\section*{Appendix: The critical-clip bound for correlated clips}

\subsection*{The bound and its premises}

A source consists of $n$ pixels, each a fixed intensity pattern of unit power with an adjustable weight $s_j\ge 0$. The total power is fixed by $\sum_j s_j=1$, so the weight vector $s$ ranges over a simplex $\Delta$ of dimension $n-1$. A clip $c$ is a piece of mask layout, and its cost $f(s,c)$ is continuous and convex in $s$. For a list $S$ of training clips the minimax source problem is
\begin{equation}
t(S)=\min_{s\in\Delta}\,\max_{c\in S} f(s,c).
\label{eq:minimax}
\end{equation}
We assume that the minimiser $s(S)$ is unique for every non-empty finite list. An unseen clip is drawn from a probability law $P$, independently of the training list. It exceeds the worst cost found with the probability
\begin{equation}
V(S)=P\{c:\ f(s(S),c)>t(S)\},
\label{eq:violation}
\end{equation}
which is unchanged when the list is reordered or an entry is repeated. Let $\bar V_N$ be the mean of $V$ over lists of $N$ independent draws from the same law $P$. The critical-clip bound states that
\begin{equation}
\bar V_N\le\frac{n}{N+1}.
\label{eq:bound}
\end{equation}
The assumption examined here is the mutual independence of the training clips. All other premises are kept.

\subsection*{Where independence enters}

Call a clip of a list a support clip if its removal strictly lowers the value $t$. The derivation of Eq.~\eqref{eq:bound} has three steps.

First, a list has at most $n$ support clips. Suppose that it had $n+1$. Remove each of them in turn, and let $t'<t(S)$ be the largest of the $n+1$ lowered values. To every clip of the list attach the convex set $\{s\in\Delta: f(s,c)\le t'\}$. Any $n$ of these sets omit at least one of the $n+1$ support clips, so they share the minimiser obtained without that clip. By Helly's theorem, a finite family of convex sets in $n-1$ dimensions has a common point if every $n$ of them have one. Such a point gives $t(S)\le t'$, a contradiction.

Second, append the unseen clip $c_{N+1}$ to the training list $S$. If it exceeds $t(S)$ at the source $s(S)$, it is a support clip of the longer list. Otherwise the longer list would have the same value $t(S)$, its minimiser would also solve the problem for $S$, and by uniqueness it would equal $s(S)$, at which the cost of $c_{N+1}$ is too high.

Third, let $q_i$ be the probability that the clip in position $i$ supports the longer list. The first two steps give
\begin{equation}
\sum_{i=1}^{N+1}q_i\le n,\qquad \langle V\rangle\le q_{N+1},
\label{eq:sum}
\end{equation}
where angle brackets denote the mean over training lists. For independent draws from $P$ the joint law of the $N+1$ clips is invariant under permutations. All $q_i$ are then equal, and Eq.~\eqref{eq:bound} follows for every $N\ge1$. It says more than $V\le1$ when $N\ge n$.

Independence thus enters in the equality of the $q_i$, while Eq.~\eqref{eq:sum} holds however the training clips are drawn. Correlation among them singles out the last position, which can then take more than an equal share of the sum. A training clip that occurs twice, for instance, is no support clip, because the removal of one copy leaves the problem unchanged.

\subsection*{The first correction}

Let the training clips form a Markov chain. The first is drawn from $P$, and each later one is drawn from the transition law
\begin{equation}
Q(c,dc')=(1-\varepsilon)\,P(dc')+\varepsilon\,R(c,dc'),\qquad 0\le\varepsilon<1.
\label{eq:chain}
\end{equation}
The kernel $R$ is required to leave $P$ invariant. Each clip taken by itself then has the law $P$, so that $\varepsilon$ changes the dependence between clips and leaves their distribution as it was.

Each of the $N-1$ links of the chain uses $R$ with probability $\varepsilon$, independently of the other links. With probability $(1-\varepsilon)^{N-1}$ no link does, and the clips are independent. With probability $(N-1)\varepsilon(1-\varepsilon)^{N-2}$ a single link does, and the list consists of one pair with the law $P(dc)R(c,dc')$ and $N-2$ independent clips. Since $V$ ignores the order of the list, its mean in this case has the same value $W_N$ wherever the pair stands. Two or more such links have a probability of order $\varepsilon^2$. At fixed $N$ the mean violation probability of the chain is therefore
\begin{equation}
\bar V(\varepsilon)=\bar V_N+\varepsilon\,(N-1)\,(W_N-\bar V_N)+O(\varepsilon^2).
\label{eq:first}
\end{equation}
The first correction is the expected number of dependent links times the change caused by one dependent pair.

\subsection*{A corrected bound for repeated clips}

Take for $R$ the repetition kernel, which copies the preceding clip. If $m$ links are copies, the list is equivalent to $N-m$ independent draws. In particular $W_N=\bar V_{N-1}$, and to all orders
\begin{equation}
\bar V(\varepsilon)=\sum_{m=0}^{N-1}\binom{N-1}{m}\varepsilon^m(1-\varepsilon)^{N-1-m}\,\bar V_{N-m}.
\label{eq:mixture}
\end{equation}
The weights are non-negative, so Eq.~\eqref{eq:bound} may be applied to each term. Writing $1/(N-m+1)=\int_0^1x^{N-m}\,dx$ and summing with the binomial theorem gives $\bar V(\varepsilon)\le B(\varepsilon)$, where
\begin{equation}
B(\varepsilon)=n\int_0^1x\,[\varepsilon+(1-\varepsilon)x]^{N-1}dx
=\frac{n\,[N-(N+1)\varepsilon+\varepsilon^{N+1}]}{N(N+1)(1-\varepsilon)^2}.
\label{eq:closed}
\end{equation}
Division by $(1-\varepsilon)^2$ leaves a polynomial,
\begin{equation}
B(\varepsilon)=\frac{n}{N+1}\sum_{k=0}^{N-1}\Bigl(1-\frac{k}{N}\Bigr)\varepsilon^k
=\frac{n}{N+1}\Bigl[1+\frac{N-1}{N}\,\varepsilon+O(\varepsilon^2)\Bigr].
\label{eq:series}
\end{equation}
This result holds for any costs that satisfy the premises of Eq.~\eqref{eq:minimax}. The relative correction to the bound does not depend on the number of pixels. Every coefficient in the sum lies between 0 and 1, so the terms beyond first order add at most $\varepsilon^2/(1-\varepsilon)$ to the bracket. The expansion of the bound is thus controlled by $\varepsilon$, even when the expected number of copies, $(N-1)\varepsilon$, exceeds one.

\subsection*{A dipole and a background}

Consider a source with two parameters, the weight $1-b$ of a dipole and the weight $b$ of a background, so that $n=2$. The training list has $N=30$ through-pitch clips. Each is a binary grating of equal lines and spaces with pitch $p$. Imaging is scalar and in focus, with a thin mask, an ideal circular pupil and no obliquity factors. Lengths refer to the wafer, and intensities are normalised to the clear field.

The model has an assumed wavelength $\lambda=193$~nm and an assumed numerical aperture $\mathrm{NA}=1.35$. The law $P$ is assumed uniform in pitch between $p_{\mathrm{lo}}=80$~nm and $p_{\mathrm{hi}}=120$~nm. In pupil coordinates of unit radius the background fills the pupil uniformly. The dipole consists of two equal points on the axis across the lines, at the assumed positions $\pm\sigma_d$ with $\sigma_d=0.85$.

Neighbouring diffraction orders are displaced in the pupil by $\nu=\lambda/(p\,\mathrm{NA})$, which runs from 1.19 to 1.79. Hence $1<\nu<1+\sigma_d$ for all clips. For any source point the zeroth order passes, at most one of the two first orders passes, and all higher orders are blocked. The zeroth order has amplitude $1/2$ and the first orders have amplitude $1/\pi$. At the nominal line edge, a quarter pitch from the centre of a space, the first orders have the phase factors $\pm i$. A source point therefore gives the edge intensity $1/4+1/\pi^2$ if a first order passes, and $1/4$ if none does.

Both poles of the dipole pass a first order at every pitch. The background points that do so fill two disjoint lenses, each the overlap of two unit discs whose centres are $\nu$ apart. The remaining fraction of the background is
\begin{equation}
D=1-\frac{4}{\pi}\Bigl[\arccos\frac{\nu}{2}-\frac{\nu}{2}\sqrt{1-\frac{\nu^2}{4}}\Bigr],
\qquad \frac{dD}{d\nu}=\frac{4}{\pi}\sqrt{1-\frac{\nu^2}{4}}>0.
\label{eq:D}
\end{equation}
It falls strictly with pitch, from 0.918 at $p_{\mathrm{lo}}$ to 0.422 at $p_{\mathrm{hi}}$. The mixture has the edge intensity $1/4+(1-bD)/\pi^2$. We take as the cost its distance from an assumed resist threshold $I_{\mathrm{th}}=0.32$:
\begin{equation}
f=\frac{|bD-\tau|}{\pi^2},\qquad \tau=1-\pi^2\Bigl(I_{\mathrm{th}}-\frac14\Bigr)=0.309.
\label{eq:cost}
\end{equation}
This cost is convex in $b$.

Let $D_-$ and $D_+$ be the smallest and largest values of $D$ in the list. The worst cost is the larger of $(bD_+-\tau)/\pi^2$, which rises with $b$, and $(\tau-bD_-)/\pi^2$, which falls. The unique minimum lies at their crossing,
\begin{equation}
b^*=\frac{2\tau}{D_++D_-},\qquad t=\frac{\tau}{\pi^2}\,\frac{D_+-D_-}{D_++D_-}.
\label{eq:optimum}
\end{equation}
Since $0<\tau<D(p_{\mathrm{hi}})$, the weight $b^*$ lies between 0 and 1 for every list. A list containing both ends of the pitch range gives $b^*=0.462$ and $t=0.0116$.

At $b^*$ the cost exceeds $t$ if and only if $D$ lies outside $[D_-,D_+]$, that is, if the pitch lies outside the range spanned by the training list. In the uniform variable $u=(p-p_{\mathrm{lo}})/(p_{\mathrm{hi}}-p_{\mathrm{lo}})$ this means $V=u_{\min}+1-u_{\max}$. For any joint law of the training clips it follows that
\begin{equation}
\langle V\rangle=\int_0^1\bigl[\Pr(\text{all }u_i>x)+\Pr(\text{all }u_i\le x)\bigr]\,dx.
\label{eq:tails}
\end{equation}
For independent clips the integrand is $(1-x)^N+x^N$, and $\bar V_N=2/(N+1)$ for every $N\ge1$. This problem attains the bound \eqref{eq:bound}. By Eq.~\eqref{eq:mixture} it also attains $B(\varepsilon)$ under repetition, so the correction in Eq.~\eqref{eq:series} is a change of the mean violation probability itself.

\subsection*{Dependence on the form of the correlation}

For a general kernel let $C(x)$ be the probability that both members of a dependent pair have $u\le x$. Each member is uniform, so both exceed $x$ with probability $1-2x+C(x)$. The two probabilities differ from their values for an independent pair by the same amount, $C(x)-x^2$. Equations~\eqref{eq:first} and \eqref{eq:tails} then give $\bar V(\varepsilon)=\bar V_N(1+\delta)+O(\varepsilon^2)$, with
\begin{equation}
\delta=\varepsilon\,\frac{N^2-1}{2}\int_0^1\bigl[x^{N-2}+(1-x)^{N-2}\bigr]\bigl[C(x)-x^2\bigr]\,dx.
\label{eq:delta}
\end{equation}
Every kernel has $C(x)\le x$, and repetition has $C(x)=x$. At a given $\varepsilon$, repetition therefore produces the largest first correction in this problem.

For comparison take a smooth kernel, with density $1+(1-2u)(1-2v)$ for a step from $u$ to $v$. It is non-negative, preserves the uniform law, and has $C(x)-x^2=x^2(1-x)^2$. The correlation coefficient of consecutive pitches in the chain, $r=12\langle(u-\tfrac12)(v-\tfrac12)\rangle$, equals $\varepsilon$ for repetition and $\varepsilon/3$ for the smooth kernel. Evaluating Eq.~\eqref{eq:delta} in the two cases gives
\begin{equation}
\delta_{\mathrm{rep}}=\frac{N-1}{N}\,r,\qquad
\delta_{\mathrm{sm}}=\frac{6(N-1)}{(N+2)(N+3)}\,r,
\label{eq:two}
\end{equation}
where the second form requires $r<1/3$. As $N$ grows, $\delta_{\mathrm{rep}}$ tends to $r$, whereas $\delta_{\mathrm{sm}}$ falls as $6r/N$. The reason is that the weight in Eq.~\eqref{eq:delta} concentrates within a distance of order $1/N$ of the ends of the pitch range. There $C(x)-x^2$ vanishes linearly for repetition and quadratically for the smooth kernel.

The smooth case can also be summed to all orders. Its transition density is $\phi(u)^{\mathsf T}\phi(v)$, with $\phi(u)=(1,\sqrt{\varepsilon}\,(1-2u))^{\mathsf T}$. Integrating each clip over $[0,x]$ gives $\Pr(\text{all }u_i\le x)=(M^N)_{11}$, where
\begin{equation}
M=\int_0^x\phi\,\phi^{\mathsf T}du=
\begin{pmatrix}
x & \sqrt{\varepsilon}\,x(1-x)\\
\sqrt{\varepsilon}\,x(1-x) & \varepsilon\,(x-2x^2+\tfrac43x^3)
\end{pmatrix}.
\label{eq:transfer}
\end{equation}
The chain is symmetric under $u\to1-u$, so the two terms of Eq.~\eqref{eq:tails} contribute equally. In terms of the eigenvalues $\mu_\pm$ of $M$,
\begin{equation}
\bar V(\varepsilon)=2\int_0^1\frac{(x-\mu_-)\,\mu_+^N-(x-\mu_+)\,\mu_-^N}{\mu_+-\mu_-}\,dx.
\label{eq:smooth}
\end{equation}

\subsection*{Size of the correction}

With 30 independent clips, an unseen pitch exceeds the worst cost found with a mean probability of 6.45\%. Now assume a correlation coefficient $r=0.2$, which corresponds to $\varepsilon=0.2$ for repetition and $\varepsilon=0.60$ for the smooth kernel. The table gives the model's first-order values from Eq.~\eqref{eq:two} and its values to all orders from Eqs.~\eqref{eq:closed} and \eqref{eq:smooth}.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{Mean violation probability (\%)} & \multicolumn{2}{c}{Relative increase (\%)}\\
Kernel & first order & all orders & first order & all orders\\
\hline
Repetition & 7.70 & 8.00 & 19.3 & 24.0\\
Smooth & 6.66 & 6.73 & 3.30 & 4.37\\
\hline
\end{tabular}
\end{center}

Both chains exceed $n/(N+1)$, so Eq.~\eqref{eq:bound} does not survive the loss of independence. The first correction supplies 81\% of the whole increase for repetition and 75\% for the smooth kernel. At equal $r$ the two first corrections differ by the factor $(N+2)(N+3)/(6N)=5.87$, so the correlation coefficient does not by itself determine the correction.

The mean violation probability climbs steeply with $r$ under repetition, while for the smooth kernel it stays close to the independent value $n/(N+1)$. The figure shows both chains for $n=2$ and $N=30$ over the range $r<1/3$ that the smooth kernel allows. In each case the result to all orders bends upward from the straight line given by Eq.~\eqref{eq:two}, so the first correction underestimates the increase, and more so as $r$ grows.

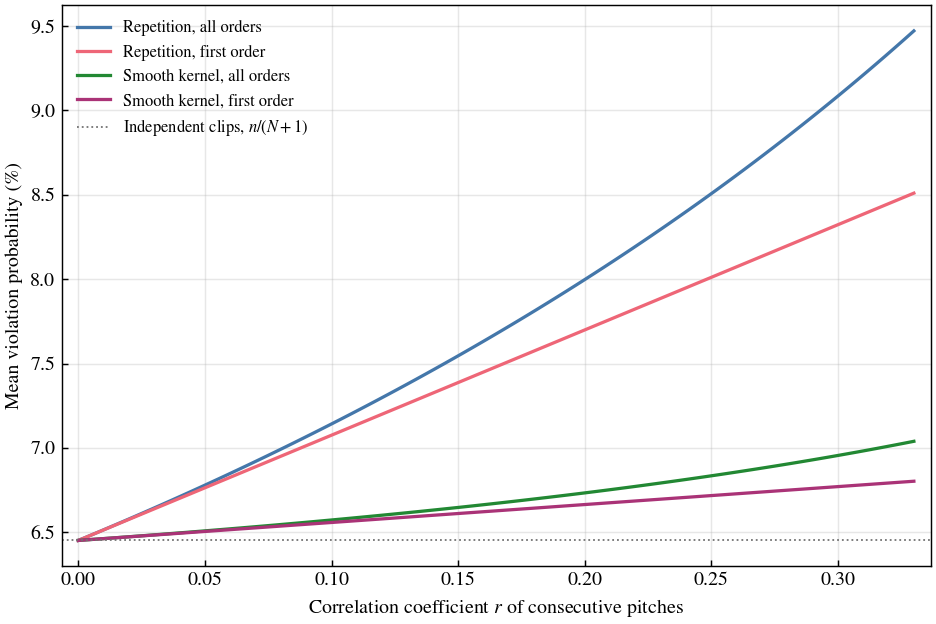

Under repetition, lengthening the chain cannot reduce the number of independent draws, and $B$ decreases with $N$. At $\varepsilon=0.2$, Eq.~\eqref{eq:closed} shows that 38 correlated clips are needed to bring the mean violation probability down to the level that 30 independent clips give.